\section{Entropic repulsion of non-crossing steps}

\subsection{Model and conventions}

Consider $N\ge 2$ steps of equal sign on a vicinal surface. Their mean direction is $y$, and $x$ is the perpendicular direction in the terrace plane. The surface is periodic in $x$ with width $W=NL$, so that $L$ is the mean step spacing. The terrace-step-kink model rests on the following premises.

\begin{enumerate}
\item Step positions lie on a square lattice of constant $a$. From one row to the next, a step moves by $na$, where $n$ is any integer, at an energy cost $\varepsilon|n|$ with $\varepsilon>0$.
\item Steps have no energy of interaction. They obey one constraint, which holds in every row:
\begin{equation}
x_1<x_2<\dots<x_N<x_1+W .
\label{eq:order}
\end{equation}
The last inequality keeps step $N$ behind the periodic image of step 1. The positions are followed continuously along $y$ and are not folded back into the cell.
\item The steps are in thermal equilibrium at temperature $T$. They start at fixed positions that obey (\ref{eq:order}), and their ends at $y=Y$ are free.
\item The steps are dilute. The limit $a/L\to0$ is taken first, at fixed $N$ and $T$ and at fixed ratios of all starting gaps to $L$. Then $Y\to\infty$, and finally $N\to\infty$ at fixed $L$.
\end{enumerate}

All free energies per step length refer to length measured along $y$. Let $Z_1$ be the partition function of one isolated step and $Z_N$ that of the constrained array. The free energy added by the constraint, per step and per length, is
\begin{equation}
\Delta f_N=-\lim_{Y\to\infty}\frac{k_{\mathrm B}T}{NY}\,\ln\frac{Z_N}{Z_1^N}.
\label{eq:def}
\end{equation}
The energy of a straight step appears in both $Z_N$ and $Z_1^N$ and cancels. Each allowed configuration of the array carries the product of the weights of its $N$ steps. The ratio in (\ref{eq:def}) is therefore a probability:
\begin{equation}
\frac{Z_N}{Z_1^N}=S(Y),
\label{eq:survival}
\end{equation}
where $S(Y)$ is the probability that $N$ independent steps satisfy (\ref{eq:order}) in every row up to $Y$. Since $S\le1$, the constraint cannot lower the free energy.

\subsection{Stiffness of an isolated step}

Let $q=e^{-\varepsilon/k_{\mathrm B}T}$. The displacements $n$ in different rows of an isolated step are independent, with normalised probabilities
\begin{equation}
w(n)=\frac{1-q}{1+q}\,q^{|n|}.
\label{eq:w}
\end{equation}
Summing two geometric series gives the logarithm of the generating function,
\begin{equation}
G(t)=\ln\sum_{n=-\infty}^{\infty}w(n)e^{tn}
=\ln\frac{(1-q)^2}{1-2q\cosh t+q^2},
\qquad |t|<\frac{\varepsilon}{k_{\mathrm B}T}.
\end{equation}
The function is even in $t$, so the mean displacement vanishes. Its second derivative at $t=0$ is the variance
\begin{equation}
\sigma^2=\langle n^2\rangle=\frac{2q}{(1-q)^2}.
\label{eq:var}
\end{equation}

The stiffness $B$ is defined by the free energy per length along $y$ of a step held at a small mean slope $s=dx/dy$:
\begin{equation}
f(s)=f(0)+\frac{B}{2}s^2+O(s^4).
\label{eq:stiff}
\end{equation}
If $\gamma(\theta)$ is the free energy per actual length of a step at angle $\theta=\arctan s$, then $f(s)=\gamma(\theta)\sqrt{1+s^2}$. Two derivatives at $s=0$ give $B=\gamma(0)+\gamma''(0)$.

On the square lattice, the slope $s$ is the mean of $n$ over the rows. Cram\'er's theorem gives the probability of this mean as $e^{-(Y/a)J(s)}$ to exponential order, with $J(s)=\max_t[ts-G(t)]$. For small $s$ the maximum lies at small $t$, where $G=\sigma^2t^2/2+O(t^4)$. It is reached at $t=s/\sigma^2$ to leading order, and hence $J=s^2/(2\sigma^2)+O(s^4)$. Since $f(s)-f(0)=k_{\mathrm B}T\,J(s)/a$, comparison with (\ref{eq:stiff}) yields
\begin{equation}
B=\frac{k_{\mathrm B}T}{a\sigma^2}
=\frac{2k_{\mathrm B}T}{a}\sinh^2\!\left(\frac{\varepsilon}{2k_{\mathrm B}T}\right).
\label{eq:B}
\end{equation}
The last form follows from $(1-q)^2/q=4\sinh^2(\varepsilon/2k_{\mathrm B}T)$.

\subsection{The dilute limit}

Over a length $y$ there are $y/a$ rows. The variance of the displacement of an isolated step is therefore
\begin{equation}
\langle[x(y)-x(0)]^2\rangle=a^2\sigma^2\,\frac{y}{a}
=\frac{k_{\mathrm B}T}{B}\,y=2Dy,
\qquad D=\frac{k_{\mathrm B}T}{2B}.
\label{eq:D}
\end{equation}
The coefficient $D$ is a length, because $y$ plays the part of time. The displacement has a standard deviation equal to $L$ after the length
\begin{equation}
\ell=\frac{BL^2}{k_{\mathrm B}T}.
\label{eq:ell}
\end{equation}

Measure $x$ in units of $L$ and $y$ in units of $\ell$. Since $\ell/a=L^2/(\sigma^2a^2)$, the number of rows in one unit of length diverges when $a/L\to0$. Donsker's theorem applies to independent, identically distributed displacements of zero mean and finite variance. It states that the rescaled steps converge in distribution to independent Brownian paths with the variance (\ref{eq:D}).

The ordering probability converges as well. Convergence in distribution carries over to an event whose boundary has probability zero. Here the boundary consists of ordered paths in which some gap reaches zero without becoming negative before the end. A Brownian gap that reaches zero takes negative values immediately afterwards with probability one, and a first contact exactly at $y=Y$ has probability zero. Hence $S(Y)$ becomes the probability that $N$ Brownian paths remain ordered.

\subsection{Diffusion equation for the ordering probability}

Write $S(Y;\mathbf x)$ for the ordering probability with starting positions $\mathbf x=(x_1,\dots,x_N)$. Split off an initial piece of length $\delta$, in which the positions change by $\xi_i$. For $\mathbf x$ inside the region (\ref{eq:order}), the probability of a contact within this piece vanishes faster than $\delta$. Therefore
\begin{equation}
S(Y+\delta;\mathbf x)=\langle S(Y;\mathbf x+\boldsymbol\xi)\rangle+o(\delta).
\end{equation}
Expand the right-hand side with $\langle\xi_i\rangle=0$ and $\langle\xi_i\xi_j\rangle=2D\delta\,\delta_{ij}$, where $\delta_{ij}$ is the Kronecker symbol. Dividing by $\delta$ and letting $\delta\to0$ gives
\begin{equation}
\frac{\partial S}{\partial Y}=D\sum_{i=1}^{N}\frac{\partial^2S}{\partial x_i^2}.
\label{eq:diff}
\end{equation}
The initial value is $S(0;\mathbf x)=1$. On the boundary of the region (\ref{eq:order}) two neighbours touch, and $S=0$ there for $Y>0$.

A common shift of all $x_i$ leaves $S$ unchanged. One may therefore restrict $\mathbf x$ to the hyperplane $\sum_ix_i=\mathrm{const}$, on which the operator in (\ref{eq:diff}) acts as the ordinary Laplacian. The allowed region $\Omega$ in this hyperplane is bounded, because all differences $|x_j-x_i|$ are smaller than $W$. With zero boundary values, the negative Laplacian on $\Omega$ has a discrete spectrum $\Lambda_0<\Lambda_1\le\dots$ with orthonormal real eigenfunctions $\varphi_\nu$, and $\varphi_0$ can be chosen positive. Thus
\begin{equation}
S(Y;\mathbf x)=\sum_{\nu=0}^{\infty}c_\nu\,\varphi_\nu(\mathbf x)\,e^{-D\Lambda_\nu Y},
\qquad c_\nu=\int_\Omega\varphi_\nu .
\end{equation}
Both $c_0$ and $\varphi_0(\mathbf x)$ are positive, so the first term determines the decay at large $Y$. Equations (\ref{eq:def}) and (\ref{eq:survival}) then give
\begin{equation}
\Delta f_N=\frac{k_{\mathrm B}T\,D\Lambda_0}{N}
=\frac{(k_{\mathrm B}T)^2}{2B}\,\frac{\Lambda_0}{N}.
\label{eq:rate}
\end{equation}

\subsection{The free-fermion ground state}

The lowest eigenvalue follows from the trial function
\begin{equation}
\psi(\mathbf x)=\prod_{1\le i<j\le N}\sin\frac{\pi(x_j-x_i)}{W}.
\label{eq:psi}
\end{equation}
It depends on differences of positions alone. Inside $\Omega$ each difference $x_j-x_i$ with $i<j$ lies between 0 and $W$, so every factor is positive. On each face of the boundary, either $x_{i+1}=x_i$ or $x_N=x_1+W$, and one factor vanishes.

To show that $\psi$ is an eigenfunction, set $z_j=e^{2\pi ix_j/W}$. In exponents and prefactors below, $i$ is the imaginary unit; as a subscript or product index it labels a step. Each sine can be written as
\begin{equation}
\sin\frac{\pi(x_j-x_i)}{W}
=\frac{z_j-z_i}{2i}\,e^{-i\pi(x_i+x_j)/W}.
\end{equation}
Every coordinate occurs in $N-1$ pairs. The product of the phase factors is therefore $\prod_je^{-i\pi(N-1)x_j/W}$. The remaining product is the Vandermonde determinant, $\prod_{i<j}(z_j-z_i)=\det(z_j^m)$, with rows $m=0,\dots,N-1$ and columns $j=1,\dots,N$. Multiplying column $j$ by its phase factor gives
\begin{equation}
\psi(\mathbf x)=(2i)^{-N(N-1)/2}\det\!\left(e^{ik_mx_j}\right),
\qquad
k_m=\frac{2\pi}{W}\left(m-\frac{N-1}{2}\right).
\label{eq:slater}
\end{equation}

Every term of the determinant is a product of $N$ plane waves in which each $k_m$ appears once. The operator $-\sum_j\partial^2/\partial x_j^2$ multiplies each such term by the same number, so $\psi$ is an eigenfunction with eigenvalue
\begin{equation}
\Lambda=\sum_{m=0}^{N-1}k_m^2
=\left(\frac{2\pi}{W}\right)^2\frac{N(N^2-1)}{12}.
\label{eq:sum}
\end{equation}
Eigenfunctions with different eigenvalues are orthogonal. Since $\psi$ and $\varphi_0$ are both positive in $\Omega$, their overlap integral is positive. They must belong to the same eigenvalue, and $\Lambda=\Lambda_0$.

Equation (\ref{eq:slater}) is the mapping to free fermions. The determinant changes sign when two coordinates are exchanged, and it fills $N$ adjacent wave numbers placed symmetrically about zero. A filled wave number $k$ contributes $(k_{\mathrm B}T)^2k^2/(2B)$ to the free energy per length. This is the kinetic energy $\hbar^2k^2/(2m_{\mathrm f})$ of a fermion of mass $m_{\mathrm f}$, with $\hbar$ replaced by $k_{\mathrm B}T$ and $m_{\mathrm f}$ by $B$.

\subsection{Result}

Inserting (\ref{eq:sum}) and $W=NL$ into (\ref{eq:rate}) gives, for every $N\ge2$,
\begin{equation}
\Delta f_N=\frac{\pi^2(k_{\mathrm B}T)^2}{6BL^2}\left(1-\frac{1}{N^2}\right).
\label{eq:finite}
\end{equation}
In the limit $N\to\infty$ at fixed $L$, this becomes
\begin{equation}
\Delta f=\frac{\pi^2(k_{\mathrm B}T)^2}{6BL^2}.
\label{eq:result}
\end{equation}
The same value follows from the filled Fermi interval. The wave numbers are spaced by $2\pi/(NL)$ and extend in the limit from $-\pi/L$ to $\pi/L$, so the mean of $k^2$ per step is
\begin{equation}
L\int_{-\pi/L}^{\pi/L}\frac{dk}{2\pi}\,k^2=\frac{\pi^2}{3L^2}.
\end{equation}
Multiplication by $(k_{\mathrm B}T)^2/(2B)$ reproduces (\ref{eq:result}).

The interaction is repulsive, since $\Delta f$ rises when $L$ falls. For large $N$ the array has the constraint free energy $N\Delta f$ per length along $y$. Its negative derivative with respect to $W$, at fixed $N$, $T$ and $B$, is the force per step length with which the array resists compression:
\begin{equation}
\Pi=-\frac{\partial}{\partial W}
\left[\frac{\pi^2(k_{\mathrm B}T)^2N^3}{6BW^2}\right]
=\frac{\pi^2(k_{\mathrm B}T)^2}{3BL^3}.
\end{equation}

\subsection{Numerical illustration: two steps in a lattice simulation cell}

Take a model surface at $T=$ 800 K with an assumed kink energy $\varepsilon=$ 150 meV and an assumed lattice constant $a=$ 0.4 nm. The periodic cell is 100 sites wide and contains $N=2$ steps, so $L=$ 20 nm. Equations (\ref{eq:var}) and (\ref{eq:B}) give $\sigma^2=$ 0.289 and $B=$ 0.597 eV/nm. The length (\ref{eq:ell}) is $\ell=$ 3460 nm. For a large array with this spacing, (\ref{eq:result}) gives
\begin{equation}
\Delta f=\mbox{0.0328 meV/nm}.
\end{equation}
For the cell with two steps, the factor $1-1/N^2=3/4$ in (\ref{eq:finite}) reduces this to $\Delta f_2=$ 0.0246 meV/nm.

The lattice model itself can be solved for the same cell. Let $r=(x_2-x_1)/a$ be the separation, which the constraint restricts to $1\le r\le M-1$ with $M=W/a$. In one row $r$ changes by $d$, the difference of two independent displacements, with probability
\begin{equation}
C(d)=\sum_{n=-\infty}^{\infty}w(n)w(n+d)
=\left(\frac{1-q}{1+q}\right)^2q^{|d|}
\left(|d|+\frac{1+q^2}{1-q^2}\right).
\label{eq:C}
\end{equation}
The closed form follows because $|n|+|n+d|$ equals $|d|$ for $|d|+1$ values of $n$, and equals $|d|+2j$ for two values of $n$ at each $j\ge1$.

The matrix with elements $C(r'-r)$, where $r$ and $r'$ run from 1 to $M-1$, advances the ordered pair by one row. It is symmetric and all its elements are positive. By the Perron--Frobenius theorem its largest eigenvalue $\mu$ governs the ordering probability after many rows, $S\propto\mu^{Y/a}$. Equation (\ref{eq:def}) then gives
\begin{equation}
\Delta f_2^{\mathrm{lattice}}=-\frac{k_{\mathrm B}T}{2a}\ln\mu .
\end{equation}

Numerical diagonalisation yields $\Delta f_2^{\mathrm{lattice}}=$ 0.0244 meV/nm, which is 0.9924 times the continuum value. In a cell of 50 sites, with half the step spacing, the corresponding ratio is 0.9845. Doubling the spacing thus brings the lattice result closer to (\ref{eq:finite}). For the assumed parameters and the wider cell, the two values agree within 2 per cent.

The comparison of the lattice diagonalisation with the continuum formula (\ref{eq:finite}) is plotted against the step spacing $L$, with $T=$ 800 K, $\varepsilon=$ 150 meV and $a=$ 0.4 nm held fixed. On logarithmic axes the continuum results for $N=2$ and $N\to\infty$ are parallel straight lines, which fall as $1/L^2$ and differ by the factor $3/4$. The lattice values for the two cells lie close to the line for $N=2$.

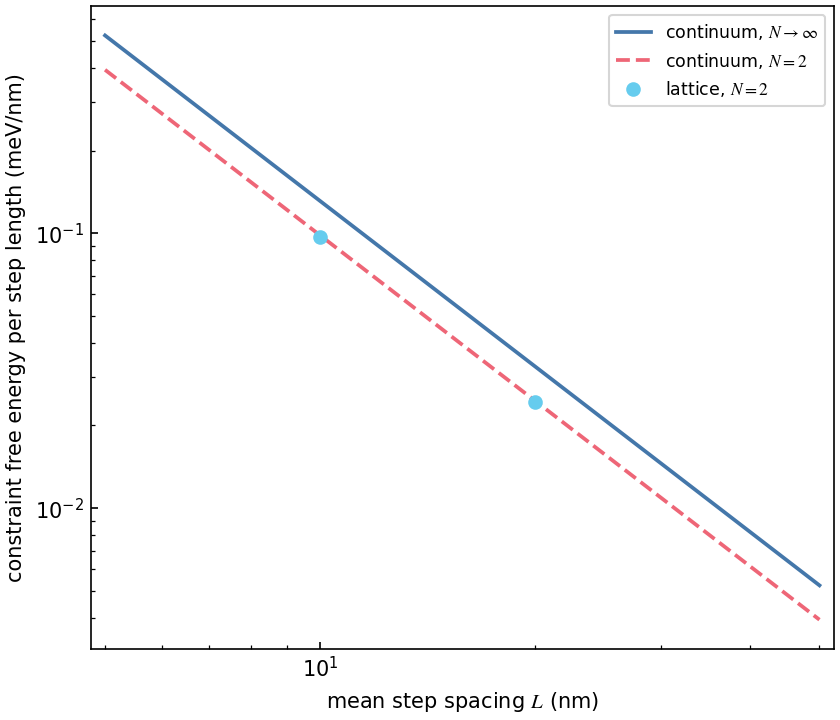

